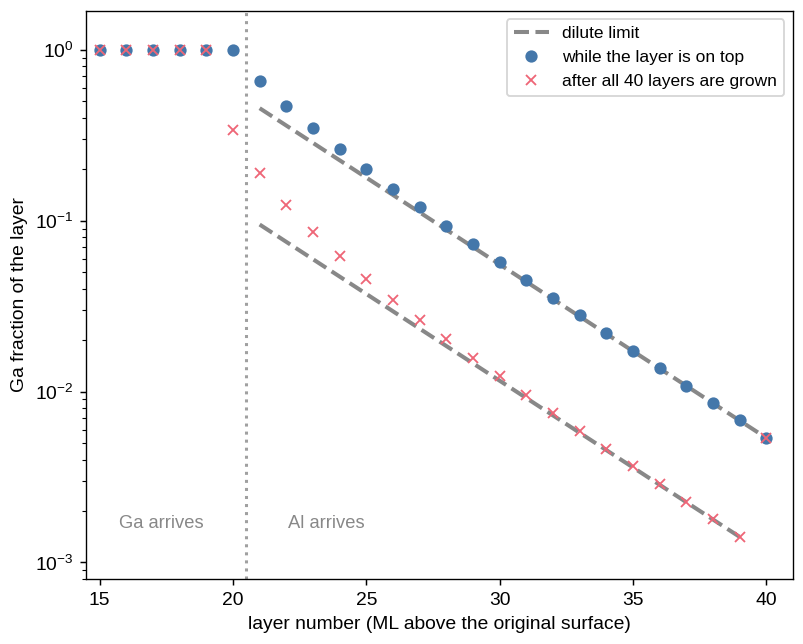

**The need.** A GaAs well, 20 monolayers thick, is being covered with AlAs at 870 K. Part of the AlAs must be clean: in the finished sample, no layer of it may hold more than 1% Ga on the sites shared by Ga and Al. During growth, you can measure only the outermost of these site layers. Which surface reading should mark the first layer of the clean section?

**Two measurements of one layer.** The blue circles give a layer's Ga fraction while it is on top, as a strictly surface-sensitive probe would report it. The crosses give the same layer's fraction in the finished sample, as an ideal depth profile would. They differ because Ga prefers the surface: when Al covers a layer, much of its Ga changes places with the new Al and moves up.

The points come from a model in which only the top two layers exchange atoms, reaching equilibrium before the next layer arrives. The layers are taken as flat, and the energy gained by bringing a Ga atom to the surface is a rough 0.10 eV.

**Choosing the reading.** The specification concerns the finished sample, so start with the crosses. Find the first one below the $10^{-2}$ tick. It clears the limit only narrowly, so move one layer to the right, where the cross is at about 0.75%. The circle directly above it gives the setting: **a surface reading of 3.5% Ga**.

Now follow the circles to the right until they too fall below $10^{-2}$. Each step along the way is a monolayer of usable barrier that would be lost by demanding 1% at the surface. Growth must still continue until the surface itself reads below 1%, because the last layer is never covered and keeps its full surface fraction. At the assumed energy, 40 layers are enough: there the two symbols coincide, at about 0.5%.

**Linking the readings.** The vertical distance between the symbols can be predicted from the slope of the tail. No Ga arrives during capping, so whatever the surface loses from one layer to the next has been left behind in the layer just covered.

On the right of the figure, the circles fall by about a factor of ten in ten layers. The surface therefore keeps $10^{-1/10}\approx0.79$ of its Ga at each step and leaves 0.21 behind. For the chosen layer,

$$0.21\times3.5\%\approx0.74\%,$$

in agreement with the cross.

The crosses have the same slope in this region. This makes the link useful in the laboratory: the slope of a depth profile can be found from relative counts, without knowing how many counts correspond to 1% Ga. If the signal falls by a factor $r$ per layer, the finished fraction is $(1-r)$ times the surface reading. An uncalibrated depth profile and a calibrated surface measurement together give an absolute buried composition.

Two conditions apply. Use the part of the tail where the points have nearly joined the dashed lines; closer to the well, a larger share is buried at each step. The depth profile must also resolve a decay length of about 1.2 nm, or instrumental blurring will change $r$.

**The margin.** At the assumed energy, 0.75% is a quarter below the limit. To test the choice against the uncertain energy $E$, write the share left behind as $1/(1+K)$, with $K=e^{E/kT}$, where $k$ is Boltzmann's constant and $T$ the growth temperature. Keep the surface reading at 3.5%:

| $E$ (eV) | Share left behind | Finished Ga fraction |
|---|---:|---:|
| 0.08 | 0.26 | about 0.9% |
| 0.12 | 0.17 | about 0.6% |

The first clean layer passes in both cases. A stronger surface preference makes the tail longer, so the 3.5% reading arrives later, but it also leaves less Ga behind at each step. A surface reading adjusts to the first effect; a fixed layer count does not. At 0.12 eV, layer 40 would still hold about 1.4% Ga when on top, and growth would need two more layers.

**Decision.** Begin the clean section at the layer whose surface reading has fallen to 3.5% Ga, and stop growth only once the surface reads below 1%. The first layer's expected margin is 0.25 percentage points, shrinking to about 0.1 at the low end of the energy range. This setting is for growth near 870 K: in much colder growth, exchange can be too slow to reach equilibrium, and the conversion must be determined again.